# Overlap capacitance of a gate-all-around wire extension: dropping the perfect conductor

A gate surrounds a perfectly conducting cylindrical extension of radius $R$ over a length $L_{ov}$, across a dielectric of thickness $t$ and permittivity $\varepsilon_{ox}$. Without end fringes, the overlap capacitance is

$$C_0=\frac{2\pi\varepsilon_{ox}L_{ov}}{\ln(1+t/R)}. \tag{1}$$

The assumption examined here is that the extension is a perfect conductor. At each prompt, write down your prediction before reading on.

## 1. Premises and conventions

Units are SI, permittivities are absolute, and $e>0$ is the elementary charge. The distance from the wire axis is $r$. Equation (1) rests on five premises.

1. The potential is a function of $r$ alone. End fringes are left out, so all charges are proportional to $L_{ov}$.
2. The dielectric, $R<r<R+t$, is linear and uniform, with no fixed or trapped charge inside it or at its interfaces.
3. The gate is a perfect conductor.
4. The system is static, and the extension is in equilibrium with its contact.
5. The extension is a perfect conductor.

The gate voltage $V$ is taken relative to the contact and measured from flat band, the state in which the wire is neutral at every point. The electrostatic potential $\varphi(r)$ is measured from its flat-band value, so $\varphi(R+t)=V$. The gate carries the charge $Q$ and the wire carries $-Q$. Capacitance means $dQ/dV$ at $V=0$.

## 2. Where the assumption enters

Apply Gauss's law to a coaxial cylinder of radius $r$ inside the dielectric. It encloses the charge $-Q$, so the radial field is $-Q/(2\pi\varepsilon_{ox}L_{ov}r)$ and

$$\frac{d\varphi}{dr}=\frac{Q}{2\pi\varepsilon_{ox}L_{ov}\,r}.$$

Write $\varphi_s=\varphi(R)$ for the surface potential of the wire, and abbreviate $\ell=\ln(1+t/R)$. Integration from $R$ to $R+t$ gives

$$V-\varphi_s=\frac{Q\,\ell}{2\pi\varepsilon_{ox}L_{ov}}=\frac{Q}{C_0}. \tag{2}$$

> **Predict.** Has premise 5 been used yet? What is still needed to turn equation (2) into equation (1)?

It has not been used. Gauss's law counts the enclosed charge, whatever its radial distribution. Premise 5 enters in the next step: a perfect conductor takes up charge on its surface with no change of potential relative to its contact, so $\varphi_s=0$. Then $Q=C_0V$, which is equation (1).

The planar estimate unrolls the wire surface into a flat plate of area $2\pi RL_{ov}$:

$$C_{pl}=\frac{2\pi\varepsilon_{ox}RL_{ov}}{t},\qquad \frac{C_0}{C_{pl}}=\frac{t/R}{\ln(1+t/R)}.$$

For $x>0$ we have $x-\ln(1+x)=\int_0^x s\,ds/(1+s)>0$, and therefore $C_0>C_{pl}$. This comparison also rests on $\varphi_s=0$, and section 7 returns to it.

## 3. Replacing the perfect conductor

Keep premises 1 to 4 and let the extension be a doped semiconductor.

> **Predict.** Which property of the wire now determines $\varphi_s$: its resistance, or something else?

By premise 4 no current flows, so there is no ohmic drop and the resistance does not enter. The contact fixes the *electrochemical* potential of the electrons. To hold more electrons at a fixed electrochemical potential, the wire must lower its band edge, and that takes a nonzero $\varphi$. The deciding property is the change of electron density per unit shift of the band edge.

Replace premise 5 by the following model.

- The wire has a uniform background permittivity $\varepsilon_s$ and a uniform density $n_0$ of fixed, ionised donors.
- The electrons form a zero-temperature Fermi gas in one parabolic band of mass $m^*$, with two spin states.
- The density at each point is that of a uniform gas with the local Fermi energy. This is the Thomas–Fermi premise.

Counting the states in the Fermi sphere gives $n_0=k_F^3/(3\pi^2)$ at flat band. The Fermi energy above the band edge is then

$$E_F=\frac{\hbar^2k_F^2}{2m^*}=\frac{\hbar^2}{2m^*}\,(3\pi^2n_0)^{2/3}.$$

A potential $\varphi$ shifts the band edge by $-e\varphi$, so the local Fermi energy becomes $E_F+e\varphi$ and

$$n=n_0\left(1+\frac{e\varphi}{E_F}\right)^{3/2}=n_0\left[1+\frac32\,\frac{e\varphi}{E_F}+\frac38\left(\frac{e\varphi}{E_F}\right)^2+\dots\right]. \tag{3}$$

The derivative $dQ/dV$ at $V=0$ is fixed by the linear term. To that order the charge density is

$$\rho=e(n_0-n)=-\frac{\varepsilon_s}{\lambda^2}\,\varphi,\qquad \lambda^2=\frac{2\varepsilon_sE_F}{3e^2n_0}, \tag{4}$$

which defines the screening length $\lambda$. A positive potential draws in electrons and makes $\rho$ negative, in agreement with the charge $-Q$ on the wire.

## 4. The potential inside the wire

Poisson's equation, $\nabla^2\varphi=-\rho/\varepsilon_s$, becomes

$$\frac{d^2\varphi}{dr^2}+\frac1r\frac{d\varphi}{dr}=\frac{\varphi}{\lambda^2}.$$

> **Predict.** This is the modified Bessel equation of order zero, with solutions $I_0(r/\lambda)$ and $K_0(r/\lambda)$. Which one survives, and where is the potential largest in magnitude?

The function $K_0$ diverges logarithmically on the axis, which would require a line charge there. The model has none, so

$$\varphi(r)=\varphi_s\,\frac{I_0(r/\lambda)}{I_0(u)},\qquad u=\frac{R}{\lambda}.$$

Since $I_0'=I_1>0$ for positive argument, $|\varphi|$ is largest at the surface. It falls to $|\varphi_s|/I_0(u)$ on the axis.

The interface carries no sheet charge, so the radial displacement is continuous at $r=R$. Its magnitude on the dielectric side is known from section 2, and the matching condition reads $\varepsilon_s\varphi'(R^-)=Q/(2\pi RL_{ov})$. Inserting the solution gives

$$Q=C_s\varphi_s,\qquad C_s=2\pi\varepsilon_sL_{ov}\,u\,g(u),\qquad g(u)=\frac{I_1(u)}{I_0(u)}. \tag{5}$$

> **Predict.** Combine equations (2) and (5). Does $C_s$ act in series or in parallel with $C_0$? Does the overlap capacitance rise or fall?

The same charge $Q$ appears in both equations, and the voltages add: $V=Q/C_0+Q/C_s$. The two capacitances are in series, so the overlap capacitance falls. With $\kappa=\varepsilon_{ox}/\varepsilon_s$,

$$C_{ov}=\frac{C_0}{1+\delta}=\frac{2\pi\varepsilon_{ox}L_{ov}}{\ell+\dfrac{\kappa}{u\,g(u)}},\qquad \delta=\frac{C_0}{C_s}=\frac{\kappa}{\ell\,u\,g(u)}. \tag{6}$$

The surface potential, which premise 5 set to zero, is $\varphi_s=V\delta/(1+\delta)$. The ratio $\varphi_s/V$ thus equals the fraction of $C_0$ that is lost.

## 5. The first correction

> **Predict.** The perfect conductor is the limit $\lambda\to0$. Is the leading correction of first or of second order in $\lambda/R$?

We need $g$ at large $u$. The relations $I_0'=I_1$ and $I_1'=I_0-I_1/u$ give

$$g'=1-\frac{g}{u}-g^2. \tag{7}$$

Both $I_0$ and $I_1$ behave as $e^u/\sqrt{2\pi u}$ times a series in $1/u$ that starts with 1, where $e^u$ is the exponential function. Hence $g=1+a/u+O(u^{-2})$. The left side of equation (7) has no term in $1/u$, and the right side has $-(1+2a)/u$. It follows that $a=-1/2$ and $1/g=1+1/(2u)+O(u^{-2})$. Equation (6) becomes

$$\delta=\delta_1\left[1+\frac{\lambda}{2R}+O\!\left(\frac{\lambda^2}{R^2}\right)\right],\qquad \boxed{\;\delta_1=\frac{\varepsilon_{ox}}{\varepsilon_s}\,\frac{\lambda}{R\,\ln(1+t/R)}\;} \tag{8}$$

The leading correction is of first order in $\lambda/R$. Keeping it gives

$$C_{ov}\simeq\frac{C_0}{1+\delta_1}=\frac{2\pi\varepsilon_{ox}L_{ov}}{\ln(1+t/R)+\kappa\lambda/R}. \tag{9}$$

If $\delta_1\ll1$ as well, this reduces to $C_0(1-\delta_1)$. The two conditions are distinct. For $t\ll R$ the correction tends to $\delta_1=\kappa\lambda/t$, so the screening layer acts as an extra dielectric thickness $\kappa\lambda$. That thickness must be compared with $t$, and it can be appreciable even when $\lambda\ll R$.

> **Predict.** Does equation (9) lie above or below the full result of the model, equation (6)?

The integral representations of the Bessel functions give

$$I_0(u)-I_1(u)=\frac1\pi\int_0^\pi \exp(u\cos\theta)\,(1-\cos\theta)\,d\theta>0.$$

Thus $0<g<1$ for $u>0$, and $\delta=\delta_1/g$ exceeds $\delta_1$. For every positive $\lambda$,

$$C_{ov}<\frac{C_0}{1+\delta_1}<C_0.$$

Equation (9) is an upper bound: it understates the loss of capacitance.

## 6. The size of the correction

The setting is an InGaAs wire of radius $R$ = 10 nm with $t$ = 4 nm of alumina. We represent it by a model wire and dielectric with the following assumed parameters. The results belong to this model and are not properties of the two materials.

| Assumed parameter | Value |
|---|---|
| Relative permittivity of the dielectric, $\varepsilon_{ox}/\varepsilon_0$ | 9 |
| Relative permittivity of the wire, $\varepsilon_s/\varepsilon_0$ | 14 |
| Mass in units of the electron mass, $m^*/m_e$ | 0.05 |
| Donor density $n_0$ | 2 × 10¹⁹ cm⁻³ |

Capacitances are quoted per unit overlap length, since $L_{ov}$ cancels from every ratio. The geometry gives $\ell$ = 0.336. Equation (1) then gives 1.49 fF/µm, which is 1.19 times the planar estimate of 1.25 fF/µm.

The electron gas has $E_F$ = 0.537 eV, and equation (4) gives $\lambda$ = 3.72 nm. The permittivity ratio is $\kappa$ = 0.643.

> **Predict.** Compare $\kappa\lambda$ with $t$. Is the fraction of $C_0$ that is lost nearer to a hundredth, a tenth or a half?

It is nearer to a half. The extra thickness $\kappa\lambda$ is 2.39 nm, against 4 nm of dielectric, and the first correction is $\delta_1$ = 0.711. With $u$ = 2.69 and $g(u)$ = 0.784, the full value is $\delta$ = 0.907. The capacitance falls by 47.6 percent, and the surface potential $\varphi_s$ is the same share of the gate voltage. The potential on the axis is still 26.3 percent of $\varphi_s$.

| Form | Capacitance per length (fF/µm) | Ratio to $C_0$ | Deviation from equation (6) (percent) |
|---|---|---|---|
| Perfect conductor, $C_0$ | 1.49 | 1 | 90.7 |
| Linearised, $C_0(1-\delta_1)$ | 0.430 | 0.289 | -44.9 |
| First correction, equation (9) | 0.870 | 0.584 | 11.5 |
| Two terms of equation (8) in $C_0/(1+\delta)$ | 0.807 | 0.542 | 3.5 |
| Full model, equation (6) | 0.780 | 0.524 | 0 |

Here $\delta_1$ exceeds one half, so the condition $\delta_1\ll1$ fails and the linearised form overshoots the loss. Kept in the denominator, the same first correction comes closer to equation (6), and the term $\lambda/(2R)$ reduces the remaining deviation further.

> **Predict.** Raise the donor density tenfold. Does $\delta_1$ fall tenfold?

It falls by much less. Since $E_F\propto n_0^{2/3}$, equation (4) gives $\lambda^2\propto n_0^{-1/3}$, so $\delta_1\propto n_0^{-1/6}$. A tenfold density multiplies $\delta_1$ by 0.681. The screening length becomes 2.54 nm, and equation (6) gives $C_{ov}/C_0$ = 0.640.

## 7. Is the capacitance still above the planar estimate?

> **Predict.** Curvature raises the capacitance above $C_{pl}$, and screening lowers it. Which effect is larger in the model wire?

Write $C_{pl}=2\pi\varepsilon_{ox}L_{ov}/(t/R)$ and compare its denominator with that of equation (6). The inequality $C_{ov}>C_{pl}$ holds if and only if

$$\frac{\kappa}{u\,g(u)}<\frac tR-\ln\!\left(1+\frac tR\right). \tag{10}$$

The screening term on the left is 0.305, and the curvature term on the right is 0.0635. Screening is the larger effect, and $C_{ov}/C_{pl}$ = 0.623. The inequality of section 2 is reversed in the model wire.

The full result, equation (6), is compared with equation (9), the linearised form and the planar estimate as $\lambda/R$ varies at fixed $t/R$ = 0.40 and $\kappa$ = 0.643. The three curves approach $C_0$ as $\lambda\to0$ and separate as $\lambda/R$ grows, with equation (9) above the full result and the linearised form falling well below it. The full result drops below $C_{pl}$ at $\lambda/R$ = 0.094, far short of the model wire's 0.37.

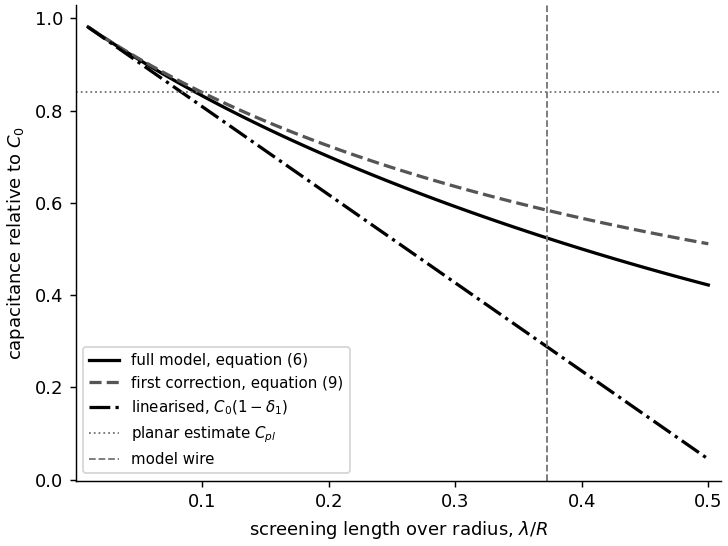

Equation (7) gives $d(ug)/du=u(1-g^2)>0$, so the left side of condition (10) decreases steadily with $u$, from infinity to zero. There is therefore a single crossover. For the present geometry and permittivities it lies at $u$ = 10.6, and the capacitance exceeds the planar estimate when $\lambda$ is below 0.941 nm.

## 8. Range of validity

Equation (6) holds under premises 1 to 4, for a uniformly doped wire with a local, zero-temperature electron gas in one parabolic band, at any ratio $\lambda/R$. Equation (9) requires in addition $\lambda\ll R$ as an approximation, and the form $C_0(1-\delta_1)$ requires $\delta_1\ll1$ too. Equation (1) is recovered when $\delta\ll1$.

These capacitances are derivatives at flat band. Using $Q=C_{ov}V$ at a finite voltage requires $e|\varphi_s|\ll E_F$, because the quadratic term of equation (3) is $e\varphi/(4E_F)$ times the linear one and $|\varphi|$ is largest at the surface. For the model wire at $V$ = 0.1 V, the linear solution gives $\varphi_s$ = 47.6 mV, and the quadratic term at the surface is 2.2 percent of the linear term.